Landau–Teller vibrational relaxation: limits and scaling

Model and premises

A diatomic molecule is taken as a harmonic oscillator with angular frequency ω, reduced mass m and bond extension q. It collides collinearly with a structureless partner. Their centres of mass are a distance x apart, with reduced mass μ, incoming speed v and energy E = μv²/2. The repulsion A exp[−(x − λq)/L], where λ = 1/2 for a homonuclear molecule, is linearised in q:

V = U(x)(1 + λq/L),  U(x) = A exp(−x/L).

The probability P₁₀ of the transition 1 → 0 is taken to first order in the coupling. The premises are thus |λq|/L ≪ 1 and P₁₀ ≪ 1. Collisions are assumed to occur at the hard-sphere rate for a diameter d, with flux-weighted Boltzmann energies, so the rate coefficient is

k₁₀ = Z⟨P⟩,  Z = πd²[8k_BT/(πμ)]^(1/2),
⟨P⟩ = ∫₀^∞ P₁₀ e^(−y) dy,  y = E/(k_BT).  (1)

Dimensional analysis

A shift of x absorbs A, and rescaling q leaves m and λ in the combination m/λ². The six quantities μ, m/λ², ω, L, ħ and v contain three dimensions, so they form three groups:

ξ = πωL/v (adiabaticity),
b = μωL²/ħ (action in units of ħ),
g = λ²μ/m (mass ratio).

Define the temperatures θ = ħω/k_B and T₀ = π²μω²L²/(2k_B) = π²bθ/2. Then ξ = (k_BT₀/E)^(1/2), and ⟨P⟩ depends on T/T₀, b and g.

One collision: small and large ξ

First let x follow the classical path in U, which presumes ħω ≪ E. Energy conservation gives x = x₀ + 2L ln cosh[vt/(2L)], with x₀ the turning point. The force on the oscillator is the pulse

F(t) = −(λE/L) sech²[vt/(2L)].

With the transform S(w) = ∫ sech²τ e^(iwτ) dτ = πw/sinh(πw/2), taken over the real line, first-order perturbation theory gives

P₁₀ = |∫F e^(iωt) dt|²/(2mħω) = C/sinh²ξ,  C = 2π²gb.  (2)

Sudden limit, ξ ≪ 1: P₁₀ = [4gE/(ħω)](1 − ξ²/3 + ξ⁴/15 − …). The range L drops out of the leading term.

Adiabatic limit, ξ ≫ 1: P₁₀ = 4C e^(−2ξ)(1 + 2e^(−2ξ) + …). The adiabatic exponent is 2ξ = 2πωL/v.

The crossover lies at ξ ≈ 1, that is E ≈ k_BT₀.

Thermal average: small and large T/T₀

For T ≪ T₀, insert the leading adiabatic term in (1). The integrand is proportional to exp[−μv²/(2k_BT) − 2πωL/v], which peaks at

v*³ = 2πωLk_BT/μ,  E* = μv*²/2 = s k_BT,  s = (T₀/T)^(1/3).  (3)

At the peak ξ = s. With u = E/E* the exponent becomes −sφ, where φ = u + 2u^(−1/2). At the minimum u = 1 we have φ = 3, and the second to fourth derivatives are φ₂ = 3/2, φ₃ = −15/4 and φ₄ = 105/8. Steepest descent gives a Gaussian of standard deviation k_BT(2s/3)^(1/2) in energy, with the relative correction [5φ₃²/(24φ₂³) − φ₄/(8φ₂²)]/s. Hence

⟨P⟩ = 4C(4πs/3)^(1/2) e^(−3s) [1 + 5/(36s) + O(s⁻²)].  (4)

Including Z, the leading term is the Landau–Teller law

k₁₀ ∝ T^(1/3) exp{−3[π²μω²L²/(2k_BT)]^(1/3)}.

Its logarithmic derivatives, each with the other parameters fixed, are s + 1/3 for T, 7/3 − 2s for L, 4/3 − 2s for ω and 5/3 − s for μ. The Arrhenius activation energy is therefore E* + k_BT/3.

For T ≫ T₀, averaging the sudden series gives

⟨P⟩ = C(T/T₀ − 1/3 + …).  (5)

The third term of that series, cut off at E ≈ k_BT₀, leaves a remainder of order (T₀/T) ln(T/T₀) in the bracket.

Coupling strength: small and large C

Equation (2) reaches 1 at ξ = arsinh √C. Since ξ = s at the thermal peak, the first-order premise for (4) requires T ≪ T₁, where

T₁ = T₀/(arsinh √C)³.

For C ≪ 1 this holds throughout the adiabatic regime. Equation (5) also needs the classical-path premise T ≫ θ, so it applies for max(T₀, θ) ≪ T ≪ T₀/C = θ/(4g), which requires both C ≪ 1 and g ≪ 1. For C ≫ 1 the first-order range ends before the sudden regime begins.

Recoil: small and large ħω/E*

Now treat x quantum mechanically, so that the released quantum raises the speed from v to v′. Put η = 2μvL/ħ and likewise η′, so that η′² − η² = 8b. With z² = 8μL²U/ħ², the Schrödinger equation in U becomes the modified Bessel equation of order iη. Its standing waves of unit asymptotic amplitude are

ψ = [η sinh(πη)/π]^(1/2) K(iη, z),  K(iη, z) = ∫₀^∞ exp(−z cosh τ) cos(ητ) dτ.

The distorted-wave Born approximation gives P₁₀ = 16M²/(ħ²vv′), with M = (λ/L)[ħ/(2mω)]^(1/2) ∫ψ′Uψ dx and ψ′ the wave for η′. Integrating over z first, then over the sum and difference of the two τ variables, yields

∫₀^∞ z K(iη, z) K(iη′, z) dz = S(η′ + η) S(η′ − η)/8.

Therefore

P₁₀ = C{1/sinh²[π(η′ − η)/2] − 1/sinh²[π(η′ + η)/2]}.  (6)

The first term is (2) evaluated at the mean speed (v + v′)/2. The second is at most e^(−2πη) times the first. For πη ≫ 1 and adiabatic collisions, φ is thus replaced by

φ_δ = u + 4/[√u + √(u + δ)],
δ = ħω/E* = (T_q/T)^(2/3),  T_q = θ(θ/T₀)^(1/2).

For δ ≪ 1, put r = u + δ/2 and expand:

φ_δ = r + 2r^(−1/2) − δ/2 + δ²/(16r^(5/2)) + O(δ⁴).

The minimum is 3 − δ/2 + δ²/16 + O(δ⁴). This change of exponent multiplies (4) by

R = exp[θ/(2T) − sδ²/16].  (7)

Relative to 3s, the leading correction is δ/6. The leading exponent −3(T₀/T)^(1/3) thus has the window T_q ≪ T ≪ min(T₀, T₁). Equation (4) itself also needs T ≫ θ, so that R ≈ 1.

For the cold limit, define a = π(2b)^(1/2) and T_w = θ²/(8T₀), and assume a ≫ 1. Then (πη)² = 2yT/T_w and πη′ = 2a + (πη)²/(4a) + …. For T ≪ a^(1/2)T_w the second term of πη′ is small at the energies that dominate (1). Equation (6) reduces to 8C e^(−2a) sinh(πη), whose average is

⟨P⟩ = 4C(2πT/T_w)^(1/2) exp[−2a + T/(2T_w)].  (8)

The exponent now tends to a constant, and ⟨P⟩ ∝ T^(1/2) for T ≪ T_w.

Numbers for H₂ + H₂ at 500 K

With an atomic mass of 1.008 amu, μ equals that mass, m is half of it and g = 1/2. We assume the round model parameters ω = 8 × 10¹⁴ s⁻¹, L = 0.02 nm and d = 0.3 nm, so all results below belong to the model.

These give b = 5.08, C = 50.1, θ = 6110 K and Z = 9.16 × 10⁻¹⁰ cm³/s. The crossovers are:

T_w (threshold behaviour): 30.5 K
T_q (recoil, δ = 1): 1220 K
T₁ (end of first order): 8180 K
T₀ (adiabatic to sudden): 1.53 × 10⁵ K

At 500 K we find s = 6.74, an exponent 3s = 20.2 and v* = 7.46 km/s. The classical-path peak lies at E* = 0.290 eV with standard deviation 0.0913 eV, while ħω = 0.527 eV, so δ = 1.81. The Landau–Teller law has ∂ln k₁₀/∂ln L = −11.1.

Method | ⟨P⟩ | k₁₀ in cm³/s
Leading term of (4) | 1.76 × 10⁻⁶ | 1.61 × 10⁻¹⁵
(4) with the 1/s correction | 1.79 × 10⁻⁶ | 1.64 × 10⁻¹⁵
(2) averaged numerically | 1.79 × 10⁻⁶ | 1.64 × 10⁻¹⁵
Leading term of (4) times R | 1.98 × 10⁻⁴ | 1.82 × 10⁻¹³
(6) averaged numerically | 1.89 × 10⁻⁴ | 1.73 × 10⁻¹³

The first-order premise is met at the minimum of φ_δ, where (6) gives P₁₀ = 6.1 × 10⁻⁴. The steepest-descent correction is 2.1 percent. The setting lies between T_w and T_q, however, so the premise ħω ≪ E* of the classical path is not met: recoil raises the model's rate coefficient by a factor of 110.

The gap between the averages of (6) and (2) widens to many orders of magnitude as the gas cools below T_q = 1220 K, as the plot of ⟨P⟩ against T shows for H₂ + H₂ with ω = 8 × 10¹⁴ s⁻¹ and L = 0.02 nm held fixed. The leading term of (4) follows the classical-path average throughout, and the factor R brings it close to the recoil result except at the cold end, where the expansion in δ fails. Near T₁ = 8180 K the gap is small, but there the first-order premise gives out for all four curves.

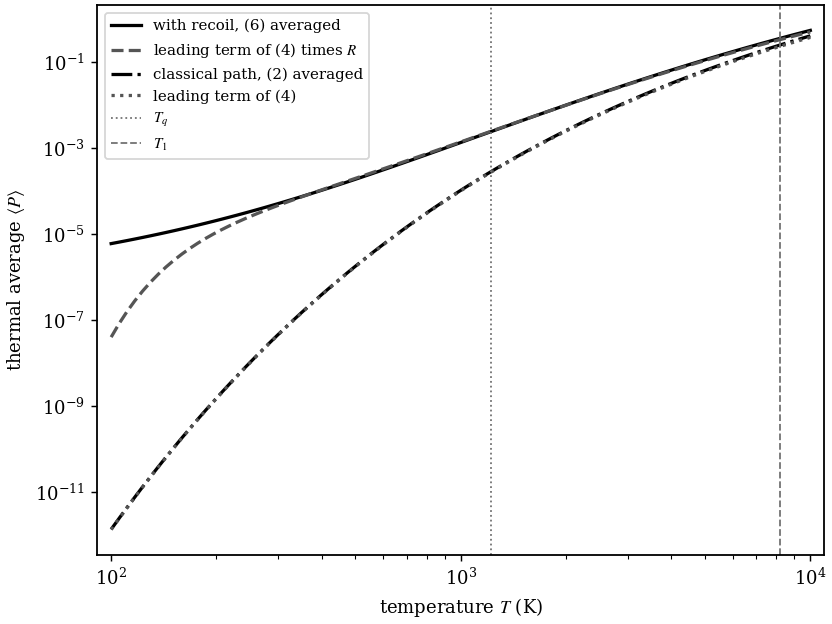

